# Mims ENDOR efficiency and blind spots: solution key

## Problem

An electron spin $S=1/2$, coupled to a nuclear spin $I=1/2$, is subjected to the stimulated-echo sequence

$$\pi/2-\tau-\pi/2-T-\pi/2-\tau-\text{echo},$$

with a radio-frequency (rf) pulse applied during the interval $T$.

- (a) Derive the ENDOR efficiency from magnetization vectors and level populations.
- (b) Derive it again from the density operator, without using (a).
- (c) Locate the blind spots and find the delay $\tau$ that gives the largest ENDOR signal.
- (d) Evaluate the results for a ¹⁹F nucleus at 1 nm from a nitroxide in a rigid model molecule.
- (e) State what each route assumes.

## Premises and conventions

Hamiltonians are written in angular-frequency units. A term $\boldsymbol\omega\cdot\mathbf S$ turns the electron spin in the right-handed sense about $\boldsymbol\omega$.

**P1. Hamiltonian.** In the frame rotating with the microwave field,

$$H_0=\Omega S_z+\omega_I I_z+A\,S_zI_z. \tag{1}$$

Here $\Omega$ is the electron resonance offset, $\omega_I=-\gamma_nB_0$ is the nuclear Zeeman frequency, and $A$ is the secular hyperfine coupling, with $|A|<2|\omega_I|$. All three are constant during the sequence. The electron states $m_S=+1/2$ and $-1/2$ are called $\alpha$ and $\beta$, and the nuclear states $m_I=\pm1/2$ are called $\pm$. The two EPR lines have the offsets $\omega_\pm=\Omega\pm A/2$. The two nuclear transitions, one in each electron manifold, lie at $|\omega_I\pm A/2|$.

**P2. Initial state.** The electron is polarized along $z$, equally for all $\Omega$, and the nucleus is unpolarized. Magnetizations are divided by the initial electron magnetization, so that $M_z=1$ at the start.

**P3. Microwave pulses.** Each is an instantaneous rotation of the electron spin by $\pi/2$, the same for both EPR lines and all offsets. The axis is $x$ unless a phase is specified.

**P4. Rf pulse.** It acts on the nucleus and leaves $m_S$ unchanged. It flips the nucleus with probability $p_\alpha$ in the $\alpha$ manifold and $p_\beta$ in the $\beta$ manifold. A *selective $\pi$ pulse* has one of these probabilities equal to 1 and the other equal to 0.

**P5. Relaxation.** Transverse electron magnetization decays as $e^{-t/T_m}$, where $T_m$ is the phase-memory time. Populations do not relax during the sequence.

The echo amplitude $V$ is $M_y$ at the time $\tau$ after the third pulse. The ENDOR efficiency is defined as

$$F=\frac{V_{\rm off}-V_{\rm on}}{2V_{\rm off}}, \tag{2}$$

where "off" and "on" refer to the rf. With this normalization $F=1/2$ means that the echo vanishes, and $F=1$ would mean that it is inverted.

Each contribution to the echo retained below is transverse during the two intervals $\tau$ and longitudinal during $T$. By P5 it carries the factor $e^{-2\tau/T_m}$. This factor cancels in (2), so it is left out in (a) and (b) and restored in (c).

## (a) First derivation: the polarization grating

The method is to follow the magnetization of each EPR line as a classical vector, to treat the rf pulse as a transfer of populations, and to sum over a distribution of offsets. Two further premises are needed:

- $T\gg T_m$, so that transverse magnetization left by the second pulse has decayed before the third.
- The offsets $\Omega$ have a Gaussian distribution of mean zero and standard deviation $\sigma$, with $\sigma\tau\gg1$.

**Step 1. The first two pulses write a grating.** The Hamiltonian (1) and the microwave pulses conserve $m_I$. Molecules with a given $\Omega$ and $m_I$ therefore form a packet that precesses at a single frequency $\omega$, equal to $\omega_+$ or $\omega_-$. A pulse maps $(M_x,M_y,M_z)$ to $(M_x,-M_z,M_y)$, and free precession turns the vector about $z$ through the angle $\omega\tau$. Thus

$$(0,0,1)\ \to\ (0,-1,0)\ \to\ (\sin\omega\tau,\,-\cos\omega\tau,\,0)\ \to\ (\sin\omega\tau,\,0,\,-\cos\omega\tau).$$

The $x$ component decays during $T$. The two lines are left with the longitudinal polarizations

$$z_\pm=-c_\pm,\qquad c_\pm=\cos\omega_\pm\tau. \tag{3}$$

As a function of frequency, this polarization is a grating of period $2\pi/\tau$.

**Step 2. The rf pulse moves polarization between the lines.** The total population of each nuclear state is unchanged by the microwave pulses, and by P2 it is the same for $+$ and $-$. In units of the initial population difference across one EPR line, the four levels therefore deviate from their mean population by

$$n_{\alpha\pm}=\tfrac12z_\pm,\qquad n_{\beta\pm}=-\tfrac12z_\pm .$$

The rf pulse exchanges a fraction $p_\mu$ of the two populations within the manifold $\mu=\alpha,\beta$:

$$n'_{\mu\pm}=(1-p_\mu)\,n_{\mu\pm}+p_\mu\,n_{\mu\mp}.$$

The new polarizations $z'_\pm=n'_{\alpha\pm}-n'_{\beta\pm}$ are

$$z'_\pm=(1-q)\,z_\pm+q\,z_\mp,\qquad q=\tfrac12(p_\alpha+p_\beta). \tag{4}$$

A fraction $q$ of the polarization written at one frequency now sits at a frequency shifted by $\pm A$. Any coherence between the two nuclear states that the rf pulse creates does not reach the signal, because the later evolution conserves $m_I$ and the detected magnetization is diagonal in $m_I$.

**Step 3. The third pulse reads the grating.** It turns $(0,0,z')$ into $(0,-z',0)$. After a further time $\tau$ the $y$ component is $-z'\cos\omega\tau$. The two nuclear states have equal weight, so molecules with offset $\Omega$ give

$$v(\Omega)=-\tfrac12\left(z'_+c_++z'_-c_-\right)=\tfrac12\left[(1-q)\left(c_+^2+c_-^2\right)+2q\,c_+c_-\right].$$

Since $\omega_++\omega_-=2\Omega$ and $\omega_+-\omega_-=A$, the product formulas for cosines give

$$c_+^2+c_-^2=1+\cos A\tau\,\cos2\Omega\tau,\qquad 2c_+c_-=\cos A\tau+\cos2\Omega\tau .$$

Hence

$$v(\Omega)=\tfrac12\left[1-q+q\cos A\tau\right]+\tfrac12\left[(1-q)\cos A\tau+q\right]\cos2\Omega\tau. \tag{5}$$

**Step 4. The sum over offsets leaves the echo.** The first term of (5) is independent of $\Omega$. The second contains the Gaussian average

$$\langle\cos2\Omega\tau\rangle=\frac1{\sqrt{2\pi}\,\sigma}\int_{-\infty}^{\infty}e^{-\Omega^2/2\sigma^2}\cos2\Omega\tau\,d\Omega=e^{-2\sigma^2\tau^2},$$

which tends to zero for $\sigma\tau\gg1$. With $q=0$ for the rf switched off,

$$V_{\rm off}=\tfrac12,\qquad V_{\rm on}=\tfrac12\left[1-q\,(1-\cos A\tau)\right].$$

The definition (2) gives

$$F=\tfrac14\,(p_\alpha+p_\beta)\,(1-\cos A\tau). \tag{6}$$

For a selective $\pi$ pulse $q=1/2$: half of the polarization stays on its line and half is shifted by the coupling. Then

$$\boxed{F=\tfrac14\,(1-\cos A\tau)} \tag{7}$$

## (b) Second derivation: a trace over one coherence pathway

The method is to select one pathway of the density operator by a phase cycle and to reduce its signal to a trace over the nuclear states. No distribution of offsets and no condition on $T/T_m$ is used. The evolution of the nucleus during $T$ is taken to be unitary.

Write $\mathrm{Tr}$ for the trace over all four states and $\mathrm{tr}$ for the trace over the two nuclear states. The part of the density operator proportional to the identity gives no signal. The remainder starts as $\rho_0=S_z$, which satisfies P2 because $\mathrm{Tr}\,S_z^2=1$. With $S_\pm=S_x\pm iS_y$, the complex signal is

$$s=\mathrm{Tr}(S_+\rho)=M_x+iM_y,\qquad V=\mathrm{Im}\,s .$$

**Step 1. The propagators.** The pulse $P=e^{-i\pi S_x/2}$ acts as

$$PS_xP^\dagger=S_x,\qquad PS_yP^\dagger=S_z,\qquad PS_zP^\dagger=-S_y .$$

Define the operator $\hat\omega=\Omega+AI_z$, which commutes with $H_0$ and with all electron operators. From (1), $[H_0,S_\pm]=\pm\hat\omega S_\pm$. The free propagator $U=e^{-iH_0\tau}$ therefore gives

$$US_\pm U^\dagger=S_\pm\,e^{\mp i\hat\omega\tau}. \tag{8}$$

Let $W$ be the propagator for the whole interval $T$, including the rf pulse. By P4 it commutes with $S_z$, so it has the block form

$$W=|\alpha\rangle\langle\alpha|\otimes W_\alpha+|\beta\rangle\langle\beta|\otimes W_\beta .$$

Each $W_\mu$ is a unitary $2\times2$ matrix. Its off-diagonal elements have squared modulus $p_\mu$, and its diagonal elements have squared modulus $1-p_\mu$.

**Step 2. The phase cycle.** An operator $\rho_k$ has electron coherence order $k$ if $[S_z,\rho_k]=k\rho_k$. For $S=1/2$ the possible orders are $-1$, $0$ and $+1$. Both $U$ and $W$ conserve the order, and the trace with $S_+$ detects the order $-1$.

A pulse of phase $\psi$ has the propagator $e^{-i\psi S_z}Pe^{i\psi S_z}$. It therefore multiplies a term whose order it changes by $\Delta k$ by the factor $e^{-i\psi\Delta k}$. Step the phases $\psi_1$ and $\psi_3$ of the first and third pulses independently through $0$, $\pi/2$, $\pi$ and $3\pi/2$, and average the 16 signals with the weight $e^{i\psi_1-i\psi_3}$. A term survives if $\Delta k=+1$ at the first pulse and $\Delta k=-1$ at the third; for every other possible change the four phase factors sum to zero. The selected pathway is

$$k:\quad 0\ \to\ +1\ \to\ 0\ \to\ -1 .$$

**Step 3. Propagate the state forward to the start of $T$.** The first pulse gives $-S_y=\tfrac i2(S_+-S_-)$, whose part of order $+1$ is $\tfrac i2S_+$. By (8) this becomes $\tfrac i2S_+e^{-i\hat\omega\tau}$. The second pulse turns $S_+$ into $S_x+iS_z$, whose part of order zero is $iS_z$. The stored operator is

$$\rho_T=-\tfrac12\,S_z\,e^{-i\hat\omega\tau}. \tag{9}$$

**Step 4. Propagate the observable backward to the end of $T$.** By the cyclic property of the trace, detecting $S_+$ at the echo is the same as detecting $P^\dagger U^\dagger S_+UP$ just before the third pulse. Here $U^\dagger S_+U=S_+e^{i\hat\omega\tau}$ and $P^\dagger S_+P=S_x-iS_z$. The part of order zero is

$$D=-i\,S_z\,e^{i\hat\omega\tau}. \tag{10}$$

**Step 5. Join the two halves.** The signal is $s=\mathrm{Tr}(DW\rho_TW^\dagger)$. The scalar factors $e^{\pm i\Omega\tau}$ cancel. Since $S_z$ commutes with $W$ and $S_z^2=1/4$,

$$s=\frac i8\sum_{\mu=\alpha,\beta}\mathrm{tr}\left[e^{i\varphi I_z}\,W_\mu\,e^{-i\varphi I_z}\,W_\mu^\dagger\right],\qquad\varphi=A\tau. \tag{11}$$

**Step 6. Evaluate the nuclear trace.** For a spin $1/2$,

$$e^{\pm i\varphi I_z}=\cos\frac\varphi2\pm2iI_z\sin\frac\varphi2 .$$

When this is inserted in (11), the terms linear in $I_z$ drop out because $\mathrm{tr}\,I_z=0$. The quadratic term contains

$$\mathrm{tr}\left(I_zW_\mu I_zW_\mu^\dagger\right)=\sum_{m,m'}mm'\,\left|\langle m|W_\mu|m'\rangle\right|^2=\tfrac12(1-p_\mu)-\tfrac12p_\mu=\tfrac12-p_\mu .$$

Each trace in (11) is therefore real and equals

$$2\cos^2\frac\varphi2+4\left(\tfrac12-p_\mu\right)\sin^2\frac\varphi2=2-4p_\mu\sin^2\frac\varphi2 .$$

Adding the two manifolds gives

$$V=\tfrac12\left[1-(p_\alpha+p_\beta)\sin^2\frac{A\tau}2\right].$$

Without rf, $W$ is diagonal and $V_{\rm off}=1/2$. By (2),

$$F=\tfrac12\,(p_\alpha+p_\beta)\sin^2\frac{A\tau}2, \tag{12}$$

and for a selective $\pi$ pulse

$$\boxed{F=\tfrac12\sin^2\frac{A\tau}2} \tag{13}$$

The identity $1-\cos\varphi=2\sin^2(\varphi/2)$ shows that (12) equals (6) and that (13) equals (7).

## (c) Blind spots and the best delay

**Blind spots.** The efficiency is even in $A$ and vanishes at

$$A\tau=2\pi n,\qquad n=0,\pm1,\pm2,\dots \tag{14}$$

whatever the values of $p_\alpha$ and $p_\beta$. In the first route, the grating is shifted by a whole number of periods, so that $z_+=z_-$ and the exchange (4) changes nothing. In the second route, $e^{-i\varphi I_z}$ becomes $(-1)^n$ times the identity, which commutes with every $W_\mu$.

The ENDOR lines lie at $\pm A/4\pi$, in ordinary frequency, from the nuclear Larmor frequency. The blind spots therefore appear in the spectrum at the offsets $n/2\tau$, with $n=0$ at the centre. Midway between them $A\tau$ is an odd multiple of $\pi$, and (13) reaches its maximum of $1/2$.

**The signal.** From here on the rf pulse is a selective $\pi$ pulse. With the decay restored, $V_{\rm off}=\tfrac12e^{-2\tau/T_m}$, and the ENDOR signal $\Delta V=V_{\rm off}-V_{\rm on}=2FV_{\rm off}$ is

$$\Delta V=\tfrac12\sin^2\!\left(\frac{A\tau}2\right)e^{-2\tau/T_m}. \tag{15}$$

**Weak coupling.** For $|A|\tau\ll1$ the sine may be replaced by its argument:

$$F\simeq\frac{A^2\tau^2}8,\qquad\Delta V\simeq\frac{A^2\tau^2}8\,e^{-2\tau/T_m}. \tag{16}$$

The derivative of $\tau^2e^{-2\tau/T_m}$ is $2\tau(1-\tau/T_m)e^{-2\tau/T_m}$, which changes from positive to negative at $\tau=T_m$. This point lies within the range of (16) if $|A|T_m\ll1$. Under that condition the best delay and the largest signal are

$$\tau_*\simeq T_m,\qquad\Delta V_*\simeq\frac{A^2T_m^2}{8e^2}. \tag{17}$$

**General coupling.** Setting the logarithmic derivative of (15) to zero gives $|A|\cot(|A|\tau/2)=2/T_m$. This equation has one root between each pair of neighbouring blind spots. Successive maxima have the same value of the sine squared and a smaller exponential, so the first is the highest. With $u=|A|T_m/2$,

$$\tau_*=T_m\,\frac{\arctan u}{u},\qquad\Delta V_*=\frac{u^2}{2(1+u^2)}\exp\!\left(-\frac{2\arctan u}{u}\right). \tag{18}$$

Since $\arctan u<u$ for $u>0$, the best delay is shorter than $T_m$. For small $u$ it is $\tau_*\simeq T_m(1-u^2/3)$, in agreement with (17). For large $u$ it approaches $\pi/|A|$, the first maximum of $F$.

## (d) The fluorinated model molecule

The nitroxide is modelled as a point electron spin, and the ¹⁹F nucleus as a point spin $1/2$ at the fixed distance $r$ = 1 nm, with no contact coupling. All other static shifts of the electron resonance are included in $\Omega$. The assumed parameters of the model are:

- an isotropic electron $g$ factor of 2;
- a nuclear gyromagnetic ratio $\gamma_n/2\pi$ of 40 MHz/T;
- a phase-memory time $T_m$ of 2 µs;
- an offset width $\sigma/2\pi$ of 10 MHz.

The conditions are a field $B_0$ of 1.2 T, a delay $\tau$ of 2 µs and a rectangular rf pulse of length $t_{\rm rf}$ = 100 µs. All results in this part belong to the model.

**Coupling.** The magnetic moments are $-g\mu_B\mathbf S$ and $\hbar\gamma_n\mathbf I$. If $\mathbf n$ is the unit vector joining them, their dipolar interaction is

$$H_{dd}=d\left[3(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)-\mathbf S\cdot\mathbf I\right],\qquad d=\frac{\mu_0}{4\pi}\,\frac{g\mu_B\gamma_n}{r^3}.$$

Take $\mathbf n$ in the $xz$ plane, at the angle $\theta$ to the field. The coefficient of $S_zI_z$, the term retained in P1, is

$$A=d\,(3\cos^2\theta-1). \tag{19}$$

The model gives $d/2\pi$ = 74.2 kHz, against a nuclear Larmor frequency of 48 MHz. By (17) and (19), the weak-coupling signal at fixed $\theta$ is proportional to $T_m^2/r^6$.

**Rf selectivity.** Let the rf pulse be resonant in the $\alpha$ manifold, with nutation frequency $\omega_2=\pi/t_{\rm rf}$, so that $p_\alpha=1$. The other nuclear transition is detuned by $|A|$. In the rotating-wave approximation, Rabi's formula gives

$$p_\beta=\frac{\omega_2^2}{\omega_2^2+A^2}\sin^2\!\left(\frac{t_{\rm rf}}2\sqrt{\omega_2^2+A^2}\right)\le\frac{\omega_2^2}{\omega_2^2+A^2}. \tag{20}$$

The pulse is thus selective for $\omega_2\ll|A|$. Here $\omega_2/2\pi$ = 5 kHz. For $|A|\ge d$ this bounds $p_\beta$ by 0.00452, which by (12) is also the bound on the relative correction to (13).

**Premises of the first route.** The ratio $T/T_m$ is at least 50, because $T$ contains the rf pulse. The product $\sigma\tau$ is 126. Both are much larger than 1.

**Results for a selective $\pi$ pulse.**

| Quantity | $\theta=\pi/2$ | $\theta=0$ |
|---|---|---|
| $A/2\pi$ in kHz | −74.2 | 148 |
| $\lvert A\rvert\tau$ at $\tau$ = 2 µs | 0.932 | 1.86 |
| $F$ at this delay, from (13) | 0.101 | 0.322 |
| $F$ at this delay, from (16) | 0.109 | 0.435 |
| First blind delay $2\pi/\lvert A\rvert$ in µs | 13.5 | 6.74 |
| Best delay from (18) in µs | 1.87 | 1.61 |
| $\Delta V_*$ from (18) | 0.0137 | 0.0465 |
| $\Delta V_*$ from (17) | 0.0147 | 0.0588 |

The product $|A|T_m$ is 0.932 for $\theta=\pi/2$ and 1.86 for $\theta=0$, so the condition for (17) is not met and (18) is the result to use. The best delay falls short of $T_m$ by 6.4% and 20%, respectively.

The plot below shows the full signal (15) and its weak-coupling form (16) against the delay $\tau$ for both orientations, with $r$ = 1 nm and $T_m$ = 2 µs held fixed. The weak-coupling curves peak at $\tau=T_m$ whatever the coupling, while the full curves peak earlier and lower. The difference is small for $\theta=\pi/2$ and pronounced for $\theta=0$, where $|A|$ is twice as large.

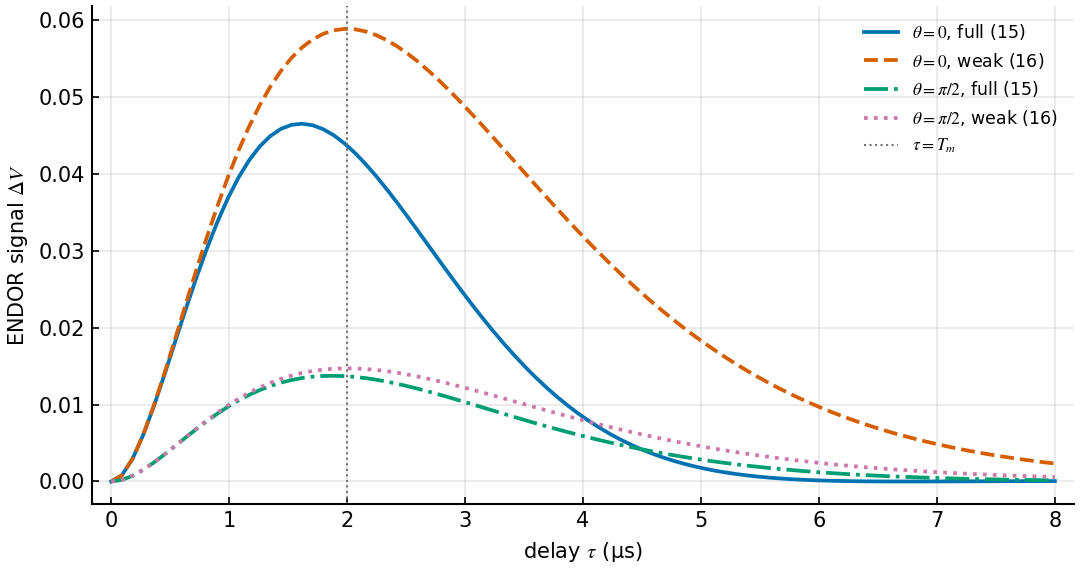

By (19), $|A|\le2d$ at every orientation. For delays below $\pi/d$ = 6.74 µs, which include the chosen delay, no orientation reaches a blind spot with $n\ne0$. The central blind spot $n=0$ remains at every delay, at the orientations with $\cos^2\theta=1/3$.

## (e) What each route assumes

**Both routes** use P1 to P5: two spins $1/2$ with a constant secular coupling, an unpolarized nucleus, microwave pulses that rotate both EPR lines alike, an rf pulse that conserves $m_S$, and no population relaxation. The prefactors in (7) and (13) require in addition $p_\alpha+p_\beta=1$, as for a selective $\pi$ pulse. If both nuclear transitions are inverted, (6) and (12) give twice that efficiency, with the same blind spots. The optimum $\tau_*\simeq T_m$ requires the exponential decay of P5 and $|A|T_m\ll1$. Together with the selectivity condition from (20), the range of (17) is $\omega_2\ll|A|\ll1/T_m$.

**The first route** assumes $T\gg T_m$ to remove the transverse magnetization after the second pulse, and $\sigma\tau\gg1$ to remove the second term of (5). It needs no phase cycle. It describes the rf pulse by exchange probabilities and does not require unitary evolution. It therefore also covers incoherent saturation of one nuclear transition, for which $p_\alpha=1/2$, $p_\beta=0$ and $F=\tfrac18(1-\cos A\tau)$.

**The second route** assumes complex detection, the 16-step phase cycle and a unitary nuclear propagator. It needs no line shape and no decay during $T$, so it holds for a single value of $\Omega$ and for any interval $T$ that contains the rf pulse.

**The two selections remove the same term.** The pathway $0\to-1\to0\to-1$, which the phase cycle rejects, stores $-\tfrac12S_ze^{+i\hat\omega\tau}$ in place of (9). The offset phases then add, and the term quadratic in $I_z$ in Step 6 changes sign. The signal of this pathway is

$$s'=\tfrac i2\,e^{2i\Omega\tau}\left[(1-q)\cos A\tau+q\right].$$

Its imaginary part is the second term of (5), which the first route removes by averaging over the offsets.